\section*{Non-Markovian state diffusion and the hierarchy of pure states}

\paragraph{Premises.} Set $\hbar=1$. A system with a finite number of levels and a time-independent Hamiltonian $H$ couples through an operator $L$, which need not be Hermitian, to bosonic modes with frequencies $\nu_j$, real couplings $\kappa_j$ and $[b_j,b_l^\dagger]=\delta_{jl}$:
\begin{equation}
H_{\rm tot}=H+\sum_j\nu_j b_j^\dagger b_j+\sum_j\kappa_j\,(L b_j^\dagger+L^\dagger b_j).
\end{equation}
The initial state is the product of a normalised system state $|\chi\rangle$ and the bath vacuum $|{\rm vac}\rangle$. The total state $|\Psi(t)\rangle$ is taken in the interaction picture of the bath, where $b_j$ becomes $b_je^{-i\nu_jt}$. The bath correlation function is
\begin{equation}
C(t)=\sum_j\kappa_j^2e^{-i\nu_jt},\qquad C(-t)=C(t)^*.
\end{equation}

\subsection*{Problem 1. The bath as a noise}

The Bargmann states $|\zeta\rangle=\exp(\sum_j\zeta_jb_j^\dagger)|{\rm vac}\rangle$ resolve the identity,
\begin{equation}
1=\int d^2\zeta\;p(\zeta)\,|\zeta\rangle\langle\zeta|,\qquad p(\zeta)=\prod_j\frac{e^{-|\zeta_j|^2}}{\pi}.
\end{equation}
Let $\mathrm E$ denote the mean over $p$. Express the reduced density matrix through the system vector $\psi(t,\zeta^*)=\langle\zeta|\Psi(t)\rangle$ and find the equation of motion of $\psi$.

\paragraph{Solution.} Insert the resolution of the identity into the trace over the bath:
\begin{equation}\label{rho}
\rho(t)=\mathrm{Tr}_B|\Psi\rangle\langle\Psi|=\mathrm E\,|\psi\rangle\langle\psi|.
\end{equation}
Since $\langle\zeta|{\rm vac}\rangle=1$, every sample starts from $\psi(0)=\chi$. On $\langle\zeta|$ the operator $b_j^\dagger$ acts as the factor $\zeta_j^*$ and $b_j$ as the derivative $\partial/\partial\zeta_j^*$. The projected Schr\"odinger equation is therefore
\begin{equation}\label{sse}
\partial_t\psi=(-iH+z_t^*L-L^\dagger D_t)\psi,
\end{equation}
\begin{equation}\label{defs}
z_t^*=-i\sum_j\kappa_j\zeta_j^*e^{i\nu_jt},\qquad D_t=i\sum_j\kappa_je^{-i\nu_jt}\frac{\partial}{\partial\zeta_j^*}.
\end{equation}
From $\mathrm E[\zeta_j\zeta_l^*]=\delta_{jl}$ and $\mathrm E[\zeta_j\zeta_l]=0$, the process $z_t$ is complex Gaussian with
\begin{equation}\label{noise}
\mathrm E[z_t]=0,\qquad\mathrm E[z_tz_s]=0,\qquad\mathrm E[z_tz_s^*]=C(t-s).
\end{equation}
Apply Wick's theorem to the Dyson series of $\psi$. Each annihilator is contracted with an earlier creator and gives a factor $C$; each remaining creator gives a factor $z_s^*$ with $0\le s\le t$. Thus $\psi$ is causal: it is a functional of the noise on $[0,t]$. On such functionals the chain rule gives
\begin{equation}\label{mem}
\frac{\partial}{\partial\zeta_j^*}=-i\kappa_j\int_0^tds\,e^{i\nu_js}\frac{\delta}{\delta z_s^*},\qquad D_t=\int_0^tds\,C(t-s)\frac{\delta}{\delta z_s^*}.
\end{equation}
Equations \eqref{sse} and \eqref{mem} are the linear equation of non-Markovian state diffusion. The bath enters it through $C$ alone.

\subsection*{Problem 2. The hierarchy}

Define a model bath by a Lorentzian density of couplings on the whole real frequency axis,
\begin{equation}
\sum_j\kappa_j^2\,\delta(\nu-\nu_j)\to\frac{g}{\pi}\,\frac{\gamma}{(\nu-\Omega)^2+\gamma^2},\qquad g,\gamma,\Omega>0.
\end{equation}
Find $C$ and replace the functional derivative by a chain of ordinary differential equations.

\paragraph{Solution.} For $t\ge0$ close the frequency integral in the lower half plane, around the pole $\nu=\Omega-i\gamma$:
\begin{equation}\label{exp}
C(t)=g\,e^{-wt},\qquad w=\gamma+i\Omega,\qquad t\ge0.
\end{equation}
Negative times follow from $C(-t)=C(t)^*$. Fix a time $t_1$ later than all times of interest and define
\begin{equation}
\bar D_t=\int_0^{t_1}ds\,g\,e^{-w(t-s)}\frac{\delta}{\delta z_s^*},\qquad\psi_k=\bar D_t^{\,k}\psi,\quad k=0,1,2,\dots
\end{equation}
By causality the interval $s>t$ contributes nothing, so $\psi_{k+1}=\bar D_t\psi_k=D_t\psi_k$. Because its limits are fixed, $\bar D_t$ obeys
\begin{equation}
\partial_t\bar D_t=-w\bar D_t,\qquad[\bar D_t,z_t^*]=g.
\end{equation}
Induction gives $\bar D_t^{\,k}z_t^*=z_t^*\bar D_t^{\,k}+kg\bar D_t^{\,k-1}$. Differentiate $\psi_k$, insert \eqref{sse}, and move $\bar D_t^{\,k}$ to the right; it commutes with $H$, $L$ and $L^\dagger$. The result is the hierarchy of pure states,
\begin{equation}\label{hops}
\partial_t\psi_k=(-iH-kw+z_t^*L)\psi_k+kgL\psi_{k-1}-L^\dagger\psi_{k+1},
\end{equation}
with $\psi_0(0)=\chi$, $\psi_k(0)=0$ for $k\ge1$, and $\rho=\mathrm E|\psi_0\rangle\langle\psi_0|$. No expansion in the coupling was made.

Truncation at depth $K$ means setting $\psi_{K+1}=0$. Each step along the chain costs one time integration. The omitted vector starts at order $t^{K+1}$ and needs $K+1$ steps to reach level zero, so the truncation changes $\psi_0$ by $O(t^{2K+2})$ at short times.

\subsection*{Problem 3. A single level}

Solve \eqref{hops} for one level with $H=\varepsilon$, $L=1$ and $\chi=1$. Find the mean and the variance of the weight $|\psi_0|^2$.

\paragraph{Solution.} Define
\begin{equation}\label{phi}
X(t)=\int_0^tz_s^*\,ds,\qquad\phi(t)=\int_0^tds\int_0^sdr\,C(r)=\frac{g}{w^2}\left(wt-1+e^{-wt}\right).
\end{equation}
Try $\psi_k=f(t)^k\psi_0$. Level zero gives $\partial_t\psi_0=(-i\varepsilon+z_t^*-f)\psi_0$. Every higher level then reduces to $\dot f=g-wf$ with $f(0)=0$, which is solved by $f=\dot\phi$. Hence
\begin{equation}\label{one}
\psi_0=e^{-i\varepsilon t+X-\phi},\qquad\psi_k=\dot\phi^{\,k}\psi_0.
\end{equation}
By \eqref{noise}, $\mathrm E[X^2]=0$ and
\begin{equation}\label{square}
\mathrm E|X|^2=\int_0^t\!ds\int_0^t\!dr\,C(s-r)=2\,\mathrm{Re}\,\phi.
\end{equation}
The real Gaussian variable $Y=X+X^*$ thus has variance $4\,\mathrm{Re}\,\phi$, and $\mathrm E\,e^{nY}=e^{2n^2\mathrm{Re}\,\phi}$. With $|\psi_0|^2=e^{Y-2\mathrm{Re}\,\phi}$,
\begin{equation}
\mathrm E|\psi_0|^2=1,\qquad\mathrm{Var}\,|\psi_0|^2=e^{4\mathrm{Re}\,\phi}-1.
\end{equation}
The trace is conserved in the mean. At long times $\mathrm{Re}\,\phi$ grows with slope $g\gamma/(\gamma^2+\Omega^2)$. The number of independent samples needed to estimate the trace with a fixed standard error therefore grows exponentially with time.

\subsection*{Problem 4. Moving the weight into the noise}

Return to general $H$ and $L$. Write \eqref{rho} as a mean of normalised projectors,
\begin{equation}
\rho=\int d^2\zeta\;Q\,\frac{|\psi\rangle\langle\psi|}{\langle\psi|\psi\rangle},\qquad Q(\zeta,t)=p(\zeta)\,\langle\psi|\psi\rangle.
\end{equation}
Show that $Q$ obeys a continuity equation, and find the noise seen along its flow. Assume $\psi\ne0$ along the flow and write $\langle A\rangle_t=\langle\psi|A|\psi\rangle/\langle\psi|\psi\rangle$.

\paragraph{Solution.} The ket is analytic in $\zeta^*$ and the bra in $\zeta$, so $D_t$ passes through the bra. In the derivative of the norm the terms with $H$ cancel, and \eqref{sse} leaves
\begin{equation}
\partial_t\langle\psi|\psi\rangle=(z_t-D_t)\langle\psi|L^\dagger|\psi\rangle+\text{c.c.}
\end{equation}
Since $\partial p/\partial\zeta_j^*=-\zeta_jp$, we have $D_tp=-z_tp$. Multiplication by $p$ turns the bracket into a total derivative:
\begin{equation}
\partial_tQ=-\sum_j\frac{\partial}{\partial\zeta_j^*}\left(i\kappa_je^{-i\nu_jt}\langle L^\dagger\rangle_t\,Q\right)+\text{c.c.}
\end{equation}
This is a continuity equation with velocity
\begin{equation}\label{flow}
\dot\zeta_j^*=i\kappa_je^{-i\nu_jt}\langle L^\dagger\rangle_t.
\end{equation}
At $t=0$, $Q=p$. Points drawn from $p$ and carried by \eqref{flow} are therefore distributed according to $Q$ at time $t$. Integrate \eqref{flow} and insert the moving labels in \eqref{defs}:
\begin{equation}\label{shift}
\tilde z_t^*=z_t^*+\eta_t,\qquad\eta_t=\int_0^tds\,C^*(t-s)\,\langle L^\dagger\rangle_s.
\end{equation}
Here $z_t^*$ is built from the initial labels and keeps the statistics \eqref{noise}. The conjugate $C^*$ appears because the sum over modes is $\sum_j\kappa_j^2e^{i\nu_j(t-s)}$.

\subsection*{Problem 5. The normalised form}

Derive the hierarchy for $\tilde\psi_k(t)=\psi_k(t,\zeta^*(t))$, the vectors evaluated along the flow. Check it on the single level.

\paragraph{Solution.} The total time derivative adds a convective term to \eqref{hops}. By \eqref{flow} and \eqref{defs} it is
\begin{equation}
\sum_j\dot\zeta_j^*\frac{\partial\psi_k}{\partial\zeta_j^*}=\langle L^\dagger\rangle_tD_t\psi_k=\langle L^\dagger\rangle_t\,\psi_{k+1}.
\end{equation}
For the kernel \eqref{exp} the shift \eqref{shift} obeys a local equation. The closed system is
\begin{equation}\label{nl}
\frac{d\tilde\psi_k}{dt}=\left[-iH-kw+(z_t^*+\eta_t)L\right]\tilde\psi_k+kgL\tilde\psi_{k-1}-\left(L^\dagger-\langle L^\dagger\rangle_t\right)\tilde\psi_{k+1},
\end{equation}
\begin{equation}
\dot\eta_t=-w^*\eta_t+g\langle L^\dagger\rangle_t,\qquad\eta_0=0,
\end{equation}
\begin{equation}\label{nrho}
\langle L^\dagger\rangle_t=\frac{\langle\tilde\psi_0|L^\dagger|\tilde\psi_0\rangle}{\langle\tilde\psi_0|\tilde\psi_0\rangle},\qquad\rho=\mathrm E\,\frac{|\tilde\psi_0\rangle\langle\tilde\psi_0|}{\langle\tilde\psi_0|\tilde\psi_0\rangle}.
\end{equation}
The initial values are those of \eqref{hops}. Each sample of $\rho$ has unit trace, and its elements in an orthonormal basis have modulus at most 1. With $n$ independent samples the standard error of any element is at most $1/\sqrt n$, at every time.

For the single level $\langle L^\dagger\rangle_t=1$, the last term of \eqref{nl} vanishes, and $\eta_t=\dot\phi^*$. Thus $\tilde\psi_0=\exp(-i\varepsilon t+X+\phi^*)$. Independently, the flow up to time $t$ adds the double integral \eqref{square} to $X$ in \eqref{one}, which turns $-\phi$ into $+\phi^*$ and gives the same vector. Its norm is not constant: \eqref{nl} does not conserve the norm, and the division in \eqref{nrho} is part of the method.

\subsection*{Problem 6. Absorption from one trajectory}

A model aggregate has an electronic ground state $|G\rangle$ of energy zero and $N$ states $|n\rangle$, each with molecule $n$ excited. The Hamiltonian $H$ acts among the $|n\rangle$. Each molecule has its own bath with kernel \eqref{exp}, coupled through $L_n=|n\rangle\langle n|$. The transition dipoles are equal, parallel and independent of the bath coordinates, so weak light takes $|G\rangle$ to $|\chi\rangle=N^{-1/2}\sum_n|n\rangle$. Find the line shape for absorption from $|G,{\rm vac}\rangle$, its mean and variance, and its form for a monomer.

\paragraph{Solution.} The state $|G,{\rm vac}\rangle$ is an eigenstate of energy zero. By the golden rule the line shape of unit area is
\begin{equation}\label{abs}
A(\omega)=\langle\chi,{\rm vac}|\delta(\omega-H_{\rm tot})|\chi,{\rm vac}\rangle=\frac1\pi\,\mathrm{Re}\,\hat M(-i\omega),
\end{equation}
where $M(t)=\langle\chi,{\rm vac}|e^{-iH_{\rm tot}t}|\chi,{\rm vac}\rangle$ and $\hat M(\lambda)=\int_0^\infty e^{-\lambda t}M(t)\,dt$. The vacuum is the Bargmann state with $\zeta=0$ and is unchanged by the free bath evolution. Hence
\begin{equation}
M(t)=\langle\chi|\psi_{\mathbf 0}(t)\rangle\big|_{z=0}.
\end{equation}
One trajectory of the linear hierarchy, with the noise set to zero, gives the spectrum.

The operators $\bar D_t$ of different baths commute with each other and with the noises of the other baths. Problem 2 therefore applies to each bath separately. With a multi-index $\mathbf k=(k_1,\dots,k_N)$ and unit vectors $\mathbf e_n$, at zero noise,
\begin{equation}\label{multi}
\partial_t\psi_{\mathbf k}=\Big(-iH-w\sum_nk_n\Big)\psi_{\mathbf k}+\sum_nL_n\left(k_ng\,\psi_{\mathbf k-\mathbf e_n}-\psi_{\mathbf k+\mathbf e_n}\right).
\end{equation}
At $t=0$, $\partial_t\psi_{\mathbf e_n}=gL_n\chi$. Since $\sum_nL_n^2=1$ on the excited states,
\begin{equation}
\dot M(0)=-i\langle\chi|H|\chi\rangle,\qquad\ddot M(0)=-\langle\chi|H^2|\chi\rangle-g.
\end{equation}
As $M(t)=\int A(\omega)e^{-i\omega t}d\omega$, the spectrum has mean $\langle\chi|H|\chi\rangle$, and its variance is $g$ plus the variance of $H$ in $\chi$.

For a monomer of excitation energy $\varepsilon$, \eqref{one} gives $M=e^{-i\varepsilon t-\phi}$. Expand $\exp(-ge^{-wt}/w^2)$ in powers of $e^{-wt}$ and transform term by term:
\begin{equation}\label{mono}
\hat M(\lambda)=e^{g/w^2}\sum_{m=0}^\infty\frac{(-g/w^2)^m}{m!}\,\frac{1}{\lambda+i\varepsilon+g/w+mw}.
\end{equation}
Put $S=g/\Omega^2$. For $\gamma\to0$ the lines lie at $\varepsilon+(m-S)\Omega$ with Poisson weights $e^{-S}S^m/m!$. To first order in $\gamma$ their half-widths are $(S+m)\gamma$.

\subsection*{Problem 7. The dimer}

Take $N=2$ and $H=\varepsilon+V(|1\rangle\langle2|+|2\rangle\langle1|)$ with real $V$. Reduce \eqref{multi} to a single chain and solve it. Find the position, weight and half-width of the lowest absorption line for small $\gamma$.

\paragraph{Solution.} The eigenstates $|\pm\rangle=(|1\rangle\pm|2\rangle)/\sqrt2$ have energies $\varepsilon\pm V$, and $\chi=|+\rangle$. Form the sum and difference of corresponding modes of the two baths, each divided by $\sqrt2$. These are two independent baths with the same $C$ and with coupling operators
\begin{equation}
L_+=\frac{1}{\sqrt2},\qquad L_-=\frac{|1\rangle\langle1|-|2\rangle\langle2|}{\sqrt2}.
\end{equation}
The part of $H_{\rm tot}$ that contains the sum modes commutes with the rest. By Problem 3, with $g$ replaced by $g/2$, it contributes the factor $e^{-\phi/2}$ to $M$.

For the difference bath $L_-|\pm\rangle=|\mp\rangle/\sqrt2$. Hence $\psi_k=c_k|+\rangle$ for even $k$ and $\psi_k=c_k|-\rangle$ for odd $k$, and $M=e^{-\phi/2}c_0$. The Laplace transform of \eqref{hops} at zero noise is
\begin{equation}\label{chain}
a_k\hat c_k-\frac{kg}{\sqrt2}\,\hat c_{k-1}+\frac{1}{\sqrt2}\,\hat c_{k+1}=\delta_{k0},\qquad a_k=\lambda+i\varepsilon+i(-1)^kV+kw.
\end{equation}
For $k\ge1$ the ratios $r_k=\hat c_k/(\sqrt2\,\hat c_{k-1})$ obey $r_k=(kg/2)/(a_k+r_{k+1})$, and $\hat c_0=1/(a_0+r_1)$. Thus
\begin{equation}\label{cf}
\hat c_0(\lambda)=\cfrac{1}{a_0+\cfrac{g/2}{a_1+\cfrac{2g/2}{a_2+\cfrac{3g/2}{a_3+\cdots}}}}.
\end{equation}
Truncation at depth $K$ ends the fraction at $a_K$. Expanding $e^{-\phi/2}$ as for the monomer gives
\begin{equation}\label{dimer}
\hat M(\lambda)=e^{g/2w^2}\sum_{m=0}^\infty\frac{(-g/2w^2)^m}{m!}\;\hat c_0\!\left(\lambda+\frac{g}{2w}+mw\right).
\end{equation}

To locate the lines substitute $c_k=i^k\sqrt{k!\,g^k}\,u_k$. In the time domain the chain becomes $i\dot u_k=(\varepsilon-i\gamma k)u_k+\sum_lT_{kl}u_l$, with the real symmetric tridiagonal matrix
\begin{equation}
T_{kk}=k\Omega+(-1)^kV,\qquad T_{k,k+1}=T_{k+1,k}=\sqrt{(k+1)g/2}.
\end{equation}
Let $E_0$ be its lowest eigenvalue and $v_k$ the components of the normalised eigenvector. The eigenvalue is simple, because no element next to the diagonal vanishes. First-order perturbation theory adds $-i\gamma\sum_kkv_k^2$ to it. Also $g/2w=-iS\Omega/2+S\gamma/2+O(\gamma^2)$. The term $m=0$ of \eqref{dimer} then gives the detuning from $\varepsilon$, the weight and the half-width of the lowest line:
\begin{equation}\label{line}
\Delta_0=E_0-\frac{S\Omega}{2},\qquad W_0=e^{-S/2}v_0^2,\qquad\Gamma_0=\gamma\Big(\frac S2+\sum_kkv_k^2\Big).
\end{equation}
The first two hold for $\gamma\to0$, the third to first order in $\gamma$.

\subsection*{Problem 8. A model for a PTCDA aggregate}

Represent a PTCDA aggregate by the dimer of Problem 7, with the assumed parameters $\Omega=180$ meV, $\gamma=30$ meV, $\sqrt g=150$ meV and $V=\pm60$ meV. The results belong to this model, not to the material. Compare the lowest line and the spectrum with those of the monomer for both signs of $V$, as functions of the detuning $\Delta=\omega-\varepsilon$.

\paragraph{Solution.} The parameters give $S=0.694$. Diagonalise $T$ at depth $K=8$ and use \eqref{line}; the monomer values follow from \eqref{mono}.
\begin{center}
\begin{tabular}{lrrr}
 & $\Delta_0$ (meV) & $W_0$ & $\Gamma_0$ (meV)\\ \hline
monomer & −125 & 0.499 & 20.8\\
dimer, $V<0$ & −163 & 0.600 & 15.8\\
dimer, $V>0$ & −107 & 0.330 & 29.1
\end{tabular}
\end{center}
For $V<0$ the lowest line lies below that of the monomer and is stronger and narrower. For $V>0$ it lies above and is weaker and broader.

The lowest line loses weight and broadens steadily as $V$ goes from negative to positive values, passing through the monomer values at $V=0$. The figure shows $W_0$ and $\Gamma_0$ from \eqref{line}, divided by the monomer values $e^{-S}$ and $S\gamma$, for $\Omega=180$ meV, $S=0.694$ and depth $K=8$. Both ratios are taken in the limit of small $\gamma$, where they do not depend on $\gamma$.

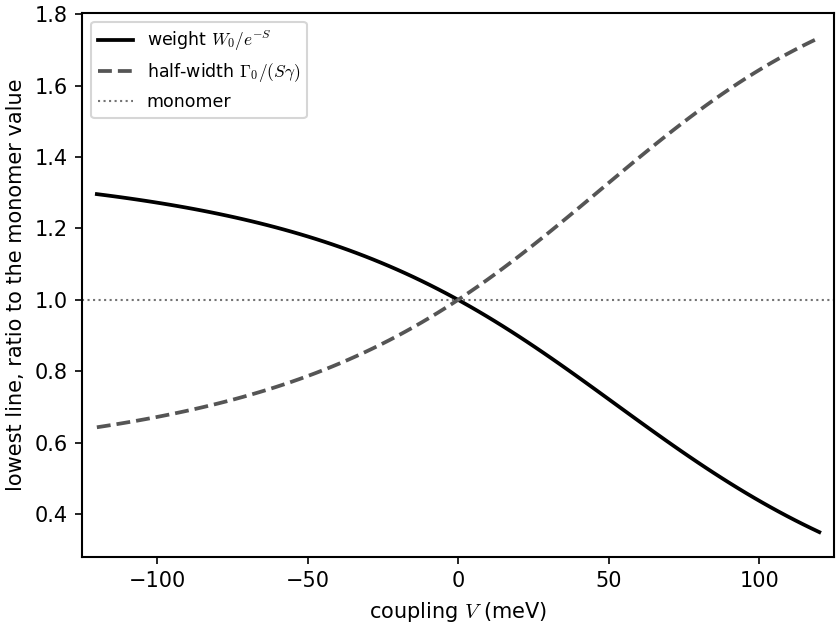

The spectrum at the full value of $\gamma$ follows from \eqref{abs}, with \eqref{mono} for the monomer and with \eqref{cf} and \eqref{dimer} for the dimer. For the dimer take $K=8$ and $m\le6$. At $V=0$ this truncation reproduces the monomer's $\hat M$ at all the detunings below with a relative error under $10^{-4}$. The entries are $A$ in $\mathrm{eV}^{-1}$.
\begin{center}
\begin{tabular}{rrrr}
$\Delta$ (meV) & monomer & $V<0$ & $V>0$\\ \hline
-200 & 0.26 & 1.20 & 0.14\\
-160 & 1.26 & 13.13 & 0.47\\
-120 & 8.49 & 2.59 & 2.50\\
-80 & 2.69 & 1.33 & 3.20\\
-40 & 1.56 & 1.35 & 1.67\\
0 & 1.72 & 2.01 & 1.62\\
40 & 2.56 & 1.87 & 2.72\\
80 & 2.26 & 1.02 & 4.18\\
120 & 1.24 & 0.64 & 2.23
\end{tabular}
\end{center}
At $\Delta=-160$ meV the line shape for $V<0$ exceeds that of the monomer; at $\Delta=80$ meV the one for $V>0$ does. Since $\chi$ is an eigenstate of $H$, Problem 6 puts the mean of each dimer spectrum at $\Delta=V$ and fixes its standard deviation at $\sqrt g=150$ meV, the monomer value. The coupling shifts the band and redistributes weight among its lines while the variance of the whole band stays the same.